How far does the resonance of an AlN-on-silicon diaphragm fall in a fluorinated liquid?

QUESTION

My clamped circular diaphragm has a radius of 500 µm and consists of 1 µm of aluminium nitride on 5 µm of silicon. Its fundamental frequency in vacuum is 105 kHz. I want to fill the space in front of it with a fluorinated liquid, while the back stays evacuated. The chip around the diaphragm is a flat, rigid baffle. Where does the resonance go, and how does it scale with radius, thickness and liquid density? When is the liquid a small correction?

ANSWER

The frequency follows from one mass ratio, μ = ρ_f a/σ, where ρ_f is the liquid density and σ = Σρᵢhᵢ is the plate's mass per area (ρ_p h for a uniform plate). With the vacuum mode shape,

f = f_vac/√(1 + C₀μ), C₀ = 0.6538.

For a model of your stack this gives 16.4 kHz, provided that the static pressure difference across the diaphragm is far below 23.7 kPa. With the back evacuated, this difference is the liquid's absolute pressure, so the result does not apply to a liquid at one atmosphere (section 8). The liquid is a small correction when C₀μ ≪ 1, and here C₀μ = 39.8.

Premises

The plate is thin, free of tension and described by one flexural rigidity D. Deflections, including the static one, are axisymmetric and small compared with the plate's thickness. The liquid is inviscid, fills the half-space z > 0 and is at first incompressible.

1. Dimensional analysis

The five quantities f, D, σ, ρ_f and a contain three dimensions, which leaves two groups:

f a² √(σ/D) = Φ(μ).

Poisson's ratio enters through D alone. Its other term in the bending energy is proportional to ∫w′w″dr = ½[w′²], which vanishes for a clamped edge.

2. The energy balance

Write the deflection as w = W(t) g(s), with s = r/a, and define

G(x) = ∫₀¹ g(s) J₀(xs) s ds.

With velocity = ∇φ, the potential that matches the plate's motion is

φ = −a Ẇ ∫₀^∞ G(x) J₀(xs) e^(−xz/a) dx.

The energies are then

liquid, kinetic: πρ_f a³ Ẇ² F, F = ∫₀^∞ G² dx
plate, kinetic: πσa² Ẇ² M, M = ∫₀¹ g² s ds
plate, bending: πD W² K/a², K = ∫₀¹ (∇²g)² s ds

where ∇² is taken in s. Hence ω² = (D/σa⁴) K/(M + μF), and the fundamental is the minimum over clamped shapes. Equivalently,

Y(μ) ≡ (f_vac/f)² = max over g of λ⁴(M + μF)/K.

Here λ = 3.1962 is the lowest root of J₀(λ)I₁(λ) + J₁(λ)I₀(λ) = 0, the clamped-plate condition in vacuum.

3. Light liquid, μ → 0

The vacuum mode is g = J₀(λs) − [J₀(λ)/I₀(λ)] I₀(λs). The clamping conditions reduce its integrals to M = J₀(λ)² and

G(x) = 2λ² [λJ₁(λ)J₀(x) − xJ₀(λ)J₁(x)]/(λ⁴ − x⁴).

Integrating G² gives C₀ = F/M = 0.6538. The quotient is stationary at this mode, so a change of shape enters at order μ²:

Y = 1 + C₀μ + O(μ²), f ≈ f_vac(1 − C₀μ/2).

4. Heavy liquid, μ → ∞

Now the liquid's inertia selects the shape, the one that maximises F/K. I expand g in (1 − s²)^p with p = 2, 3, 4, 5. The plate matrices are elementary integrals, and the liquid matrix is

F_pq = (√π/4) p! q! (p+q+1)! / [Γ(p+3/2) Γ(q+3/2) Γ(p+q+5/2)].

The largest eigenvalue of F relative to K, times λ⁴, is C∞ = 0.6579. Dropping the fourth function changes it by less than one part in 10⁴. The plate's own mass gives the next term:

Y = C∞μ + B + O(1/μ), B = λ⁴M/K at the heavy-liquid shape = 0.994
f ≈ f_vac (C∞μ)^(−1/2) [1 − B/(2C∞μ)].

To leading order σ cancels, and f ∝ √(D/(ρ_f a⁵)).

5. Between the limits

The vacuum mode is one admissible shape, and the maximum of a sum is at most the sum of the maxima. Therefore, for every μ,

1 + C₀μ ≤ Y ≤ 1 + C∞μ.

So the vacuum-mode formula gives an upper bound on f. The two kinetic energies in it are equal at μ* = 1/C₀ = 1.53, which marks the crossover.

When is the liquid a small correction, and when does it control the frequency? The vacuum-mode ratio f/f_vac is plotted against μ for an incompressible liquid, together with the leading light-liquid and heavy-liquid limits. At μ* the frequency has already fallen to 0.71 f_vac, and at μ = 60.8, the value for the model stack of section 8, the curve nearly coincides with the heavy-liquid limit.

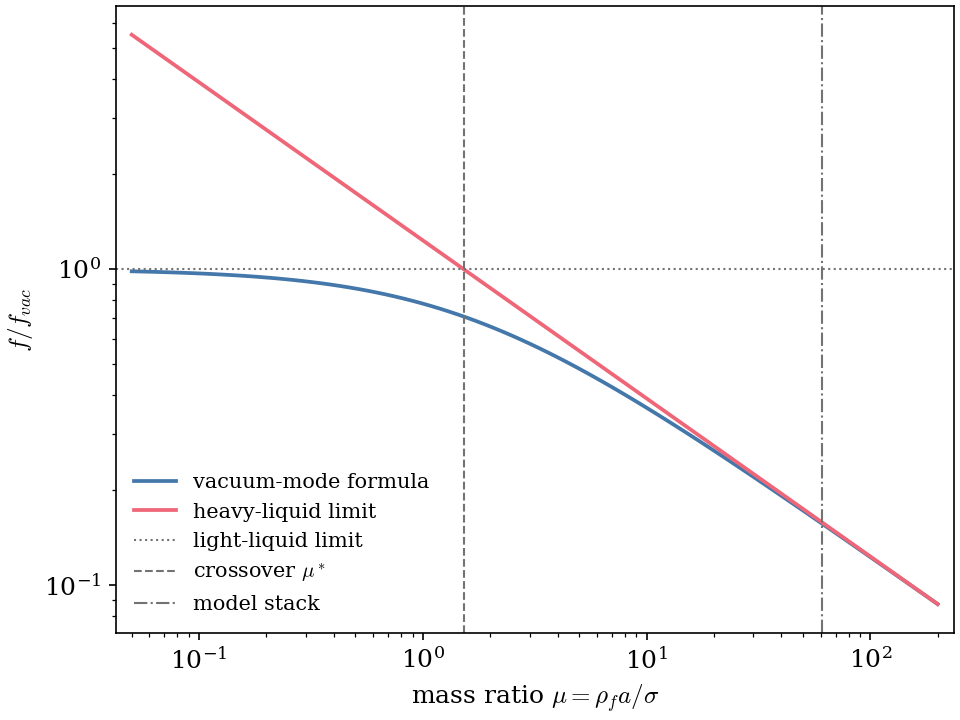

The static shape under uniform pressure, g = (1 − s²)², has M = 1/10, K = 32/3 and F/M = 0.6689. This coefficient belongs with that shape's own stiffness: Y ≥ 0.9784 (1 + 0.6689 μ). Above μ = 32 this bound is tighter than the vacuum-mode one.

6. Scaling exponents

Let θ = C₀μ/(1 + C₀μ), the liquid's share of the kinetic energy. Scale all layers by a common factor, so that D ∝ h³ and σ ∝ h. Differentiating the vacuum-mode formula gives

radius: d ln f/d ln a = −2 − θ/2
thickness: d ln f/d ln h = 1 + θ/2
liquid density: d ln f/d ln ρ_f = −θ/2

From light to heavy liquid the exponents run from −2 to −5/2, from 1 to 3/2, and from 0 to −1/2.

7. Finite sound speed

A sound speed c adds a third group, κ = ωa/c. For time dependence e^(−iωt), the decay constant x in the potential becomes √(x² − κ²), or −i√(κ² − x²) for the outgoing waves with x < κ. Then

F(κ) = ∫_κ^∞ G² x dx/√(x² − κ²) + i ∫₀^κ G² x dx/√(κ² − x²).

Substituting x² = κ² + u² in the first integral shows that it differs from F at order κ². The second tends to iκG(0)², with G(0) = 2J₁(λ)/λ. The leading effect is therefore radiation damping, while the real frequency shifts at order κ²:

1/Q = S μκ/(1 + C₀μ), S = 4J₁(λ)²/[λ²J₀(λ)²] = 0.266.

For a heavy liquid, 1/Q → (S/C₀)κ. The incompressible treatment requires κ ≪ 1.

8. Numbers for your diaphragm

I use a model stack with assumed densities of 2300 kg/m³ for the silicon layer and 3300 kg/m³ for the nitride layer. The model liquid has an assumed density of 1800 kg/m³ and an assumed sound speed of 600 m/s. Then σ = 0.0148 kg/m² and μ = 60.8, on the heavy side of the crossover.

A static pressure difference p bends the plate to w = (pa⁴/64D)(1 − s²)², since ∇⁴(1 − s²)² = 64. With h the total thickness and D = σa⁴(2πf_vac)²/λ⁴, the centre deflection equals h at p_h = 64Dh/a⁴ = 23.7 kPa. The premise of small deflections therefore requires p ≪ p_h. With the back evacuated, p is the liquid's absolute pressure. One atmosphere would give a linear deflection of 4.3 h, contradicting the premise.

The vacuum mode gives f = 16.45 kHz. The four-function calculation gives 16.40 kHz, so the simpler formula is 0.30 percent higher.

With the same layers, f_vac ∝ 1/a², and p ≪ p_h ∝ 1/a⁴ at each radius:

a = 250 µm: μ = 30.4, f = 91.9 kHz, κ = 0.24, Q = 11
a = 500 µm: μ = 60.8, f = 16.4 kHz, κ = 0.086, Q = 29
a = 1000 µm: μ = 122, f = 2.93 kHz, κ = 0.031, Q = 81

These Q values contain radiation alone.

9. Where does the crossover lie?

By radius: the kinetic energies would be equal at a* = σ/(C₀ρ_f) = 12.6 µm. But the formula already reaches κ = 1 at a = 94.3 µm, and κ grows as a shrinks. At a* it would give κ = 15.5, contradicting the incompressible premise. Shrinking this diaphragm therefore leads to the compressible regime before the light-liquid one.

By thickness: scaling all layers together does not help. Both a* and √(D/σ) grow as h, so κ at the crossover, proportional to √(D/σ)/(c a*), stays the same.

By liquid density: at your radius, equal kinetic energies require ρ_f = σ/(C₀a) = 45.3 kg/m³, the model liquid's density divided by 39.8. Any liquid denser than this keeps the diaphragm on the heavy side of the crossover.